# Strain bias in the interface energy of tridymite on Si(100)

A tridymite layer joined to Si(100) in one periodic cell takes the in-plane lengths of silicon. If its energy is compared with that of relaxed bulk oxide, the elastic energy of the layer is booked as interface energy. For equal biaxial strain $e$ and oxide thickness $t$, the error is

$$b=\frac{M e^2 t}{2},\qquad M=\frac{E}{1-\nu},$$

per interface in a cell with two interfaces. The elastic energy per cell area is $Me^2t$. This page derives the result, its limits and its crossovers.

## Definitions and premises

The cell holds $N_{\rm Si}$ silicon and $N_{\rm O}$ oxygen atoms, has in-plane area $A$ and contains two interfaces. We count $N_{\rm ox}=N_{\rm O}/2$ formula units of SiO$_2$ and assign the other $N_{\rm Si}-N_{\rm ox}$ atoms to silicon. With bulk energies $\varepsilon$ per atom or formula unit, the interface energy is

$$\gamma_r=\frac{E_{\rm cell}-(N_{\rm Si}-N_{\rm ox})\,\varepsilon_{\rm Si}-N_{\rm ox}\,\varepsilon_{\rm ox}(r)}{2A}.$$

Here $r$ is the biaxial strain of the oxide reference, and $\gamma_r$ is the mean over the two interfaces. The choice $r=0$ gives the apparent energy $\gamma_0$; $r=e$ gives the strain-matched energy $\gamma_e$.

Conventions and premises:

- $1+e=a_{\rm Si}/a_{\rm ox}$, with relaxed commensurate lengths from the same density functional. Positive $e$ stretches the oxide.
- $t=N_{\rm ox}\Omega/A_0$, with $\Omega$ the relaxed volume per formula unit and $A_0=A/(1+e)^2$.
- The oxide is elastically isotropic, with Young's modulus $E$ and Poisson ratio $0\le\nu<1/2$.
- The cell height is relaxed, so the normal stress vanishes. Silicon keeps its relaxed in-plane length until the section on free cells.
- Both layers are thick enough for $\gamma_e$ to be independent of $t$.

Subtracting the two definitions removes $E_{\rm cell}$ and the silicon term:

$$\gamma_0-\gamma_e=\frac{N_{\rm ox}[\varepsilon_{\rm ox}(e)-\varepsilon_{\rm ox}(0)]}{2A}=\frac{t\,u(e)}{2(1+e)^2},$$

where $u$ is the elastic energy per relaxed volume.

## The elastic modulus

For principal strains $e_1,e_2$ in the plane and $e_3$ along the normal,

$$u=\frac{\lambda}{2}(e_1+e_2+e_3)^2+\mu(e_1^2+e_2^2+e_3^2),$$

with $\lambda=E\nu/[(1+\nu)(1-2\nu)]$ and $\mu=E/[2(1+\nu)]$. Setting $\partial u/\partial e_3=0$ gives $e_3=-\nu(e_1+e_2)/(1-\nu)$, and then

$$u=\frac{E}{2(1-\nu^2)}\left(e_1^2+e_2^2+2\nu e_1e_2\right).$$

Equal strains give $u=Me^2$. To leading order in $e$ the area factor is 1, which yields $b=Me^2t/2$.

## Dimensional analysis

The bias is an energy per area, which has the dimension of modulus times length. If $E$ is the one modulus and $t$ the one length, then

$$b=E\,t\,\Phi(e,\nu).$$

Linear growth with $t$ thus follows before any elastic problem is solved. The relaxed oxide is an energy minimum, so $\Phi$ starts at order $e^2$. The calculation above supplies $\Phi=e^2/[2(1-\nu)]$.

The interface energy adds a second length, $\gamma_e/M$. Setting $b=\gamma_e$ gives the crossover thickness

$$t_c=\frac{2\gamma_e}{Me^2},\qquad \frac{\gamma_0}{\gamma_e}=1+\frac{t}{t_c}.$$

## Numbers for the model layer

The tridymite layer is represented by a model with assumed $E$ = 70 GPa, assumed $\nu$ = 0.17, assumed misfit $e$ = 4 % and assumed $\gamma_e$ = 1 J/m². The oxide thickness is 1.5 nm. Numbers that rest on these inputs belong to the model.

They give $M$ = 84.3 GPa, a bias of 0.101 J/m² and $t_c$ = 14.8 nm. The layer is thinner than $t_c$, so the bias is smaller than $\gamma_e$; it amounts to 10.1 % of it.

## Regimes of each parameter

### Thickness

For $t\ll t_c$ the apparent energy is $\gamma_e$ with relative error $t/t_c$. For $t\gg t_c$ it approaches $Me^2t/2$, with relative correction $t_c/t$ from the interface itself. A thicker oxide therefore worsens the result when the reference is unstrained.

The straight line also offers a repair. Two cells with the same $e$ and thicknesses $t_1,t_2$ give

$$\gamma_e=\frac{t_2\gamma_0(t_1)-t_1\gamma_0(t_2)}{t_2-t_1}.$$

The intercept equals the energy obtained with a strained reference.

### Strain

Along the height-relaxed path, write $u=Me^2(1+\kappa e+\dots)$ with a dimensionless cubic coefficient $\kappa$. The area factor contributes $-2e$, so

$$b=\frac{Me^2t}{2}\left[1+(\kappa-2)e+O(e^2)\right].$$

The quadratic law requires $|e|\ll 1/|\kappa-2|$ and small higher-order terms. For an assumed $\kappa$ = −3, the leading correction at the model misfit is −20 %.

At fixed thickness, the quadratic bias equals $\gamma_e$ at $e_c=\sqrt{2\gamma_e/(Mt)}$, which is 12.6 % here. The cubic correction at that strain is −62.9 %, so $e_c$ is a scale of the quadratic model. To keep the bias below a tolerance $\eta$, the misfit must satisfy $|e|<\sqrt{2\eta/(Mt)}$. For $\eta$ = 0.01 J/m² this bound is 1.26 %.

### Poisson ratio and cell height

For small $\nu$, $M=E(1+\nu+\dots)$; as $\nu\to1/2$, $M\to2E$. With the height held fixed, $e_3=0$ and

$$u_{\rm fixed}=\frac{Ee^2}{(1+\nu)(1-2\nu)}=Me^2(1+q),\qquad q=\frac{2\nu^2}{(1+\nu)(1-2\nu)}.$$

The excess starts as $2\nu^2$ and diverges as $\nu\to1/2$. It reaches $q=1$ at $\nu=(\sqrt{17}-1)/8$, or 0.390.

This matters for the reference. If the oxide in the interface cell relaxes its height but the strained bulk reference does not, the subtraction is too large. The interface energy is then too low by $qMe^2t/2$, which is 0.00758 J/m² for the model layer. "Strained identically" means equal in-plane lengths and the same condition on the height.

### Unequal misfits

A tridymite cell may need different strains along the two in-plane axes. With $e_1=m+d$ and $e_2=m-d$,

$$b=\frac{t}{2}\left(\frac{E}{1-\nu}m^2+\frac{E}{1+\nu}d^2\right).$$

There is no cross term. For $|d|\ll|m|$ the equal-biaxial law returns, with a correction of order $d^2$. For $|d|\gg|m|$ the second term dominates. They are equal at $|d/m|=\sqrt{(1+\nu)/(1-\nu)}$, which is 1.19 here. Opposite misfits with $m=0$ preserve the area to first order but still produce a bias. An assumed $d$ = 2 % on top of $m=e$ adds 0.0179 J/m².

### Error in the reference strain

To quadratic order, a reference at strain $r=e+\delta$ leaves

$$\gamma_r-\gamma_e=\frac{M(e^2-r^2)t}{2}=-Me\delta t-\frac{M\delta^2t}{2}.$$

For $|\delta|\ll2|e|$ the first term leads, and for $|\delta|\gg2|e|$ the second does. A reference strain that is too small by 0.2 percentage points leaves 0.00987 J/m² in the model. This residue also grows linearly with $t$.

### Strain dependence of the interface

The matched reference removes bulk elastic energy. It does not restore an unstrained interface. To first order, $\gamma_e=\gamma_*+\gamma'e$, where $\gamma_*$ is the zero-strain limit. For $\gamma'\ne0$, the bulk bias and the interface shift have equal magnitude at

$$t_s=\frac{2|\gamma'|}{M|e|}.$$

With an assumed $\gamma'$ = 0.5 J/m², $t_s$ = 0.296 nm. The model layer is thicker than this, so its bulk bias is the larger term. At fixed $t$, however, the interface shift wins as $e\to0$, because it is linear in $e$.

## When the cell can relax in the plane

Now let silicon of thickness $h$ take an in-plane strain $e_s$. To first order the oxide strain is $e+e_s$. We keep the interface energy independent of $e_s$ and use unstrained references for both solids.

For cubic Si(100), the energy density is $C_{11}(2e_s^2+e_z^2)/2+C_{12}(e_s^2+2e_se_z)$. Its minimum lies at $e_z=-2C_{12}e_s/C_{11}$ and equals $M_{\rm Si}e_s^2$, with

$$M_{\rm Si}=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.$$

The compiled values $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018) give 180 GPa.

The elastic energy per area, $Mt(e+e_s)^2+M_{\rm Si}he_s^2$, is smallest at $e_s=-ex/(1+x)$, where $x=Mt/(M_{\rm Si}h)$. The bias becomes

$$b_{\rm free}=\frac{Me^2t}{2(1+x)}.$$

- **Thin oxide, $x\ll1$:** $b_{\rm free}=(Me^2t/2)(1-x+\dots)$. The oxide carries the strain.
- **Thick oxide, $x\gg1$:** $b_{\rm free}=(M_{\rm Si}he^2/2)(1-1/x+\dots)$. Silicon carries the strain, and the bias saturates.
- **Crossover, $x=1$:** $t_x=M_{\rm Si}h/M$. The bias is half its fixed-cell value.

The silicon share of the elastic energy divided by the oxide share is $x$. Correcting the oxide reference alone therefore fails for $x\gg1$; silicon needs a strained reference too.

For $h$ = 2 nm, $t_x$ = 4.27 nm and the saturated bias is 0.288 J/m². This is below $\gamma_e$, so the free-cell bias cannot reach $\gamma_e$ at any oxide thickness in this model.

The crossover at $x=1$, where the strain passes from the oxide to silicon, is shown by plotting the bias against oxide thickness for the fixed and the free cell, with $M$ = 84.3 GPa, $e$ = 4 % and $h$ = 2 nm held fixed. The two curves nearly coincide for thin oxide and separate around $t_x$. Beyond it the fixed-cell bias keeps rising and crosses $\gamma_e$, while the free-cell bias levels off below $\gamma_e$.

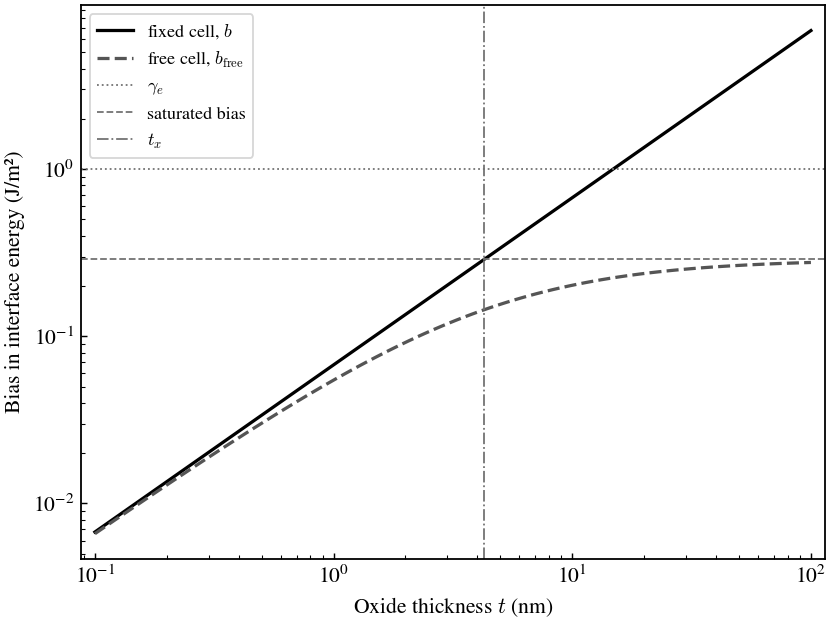

| $t$ (nm) | $x$ | $\gamma_0$, fixed cell (J/m²) | $\gamma_0$, free cell (J/m²) |
|---:|---:|---:|---:|
| 1 | 0.234 | 1.07 | 1.05 |
| 4 | 0.936 | 1.27 | 1.14 |
| 16 | 3.74 | 2.08 | 1.23 |
| 64 | 15.0 | 5.32 | 1.27 |

The table uses the quadratic law. The free-cell curve bends downward, so a straight line through two of its points has too high an intercept. With $x_i=t_i/t_x$, the excess is

$$\Delta=\frac{Me^2}{2}\,\frac{t_1t_2}{t_x(1+x_1)(1+x_2)}.$$

The first two rows give $\Delta$ = 0.0264 J/m². A thickness series meant for linear extrapolation must therefore keep the in-plane lengths fixed.

## Which scale answers which question

| Question | Scale | Model value |
|---|---|---:|
| When does the bias equal $\gamma_e$? | $t_c=2\gamma_e/(Me^2)$ | 14.8 nm |
| When does it equal the interface shift? | $t_s=2\lvert\gamma'\rvert/(M\lvert e\rvert)$ | 0.296 nm |
| When does silicon take half the misfit? | $t_x=M_{\rm Si}h/M$ | 4.27 nm |
| When is the cubic correction of order one? | $1/\lvert\kappa-2\rvert$ | 20 % strain |

Halving the misfit multiplies $t_c$ by 4 and $t_s$ by 2, while $t_x$ stays fixed. Doubling the silicon thickness doubles $t_x$ and leaves $t_c$ and $t_s$ unchanged.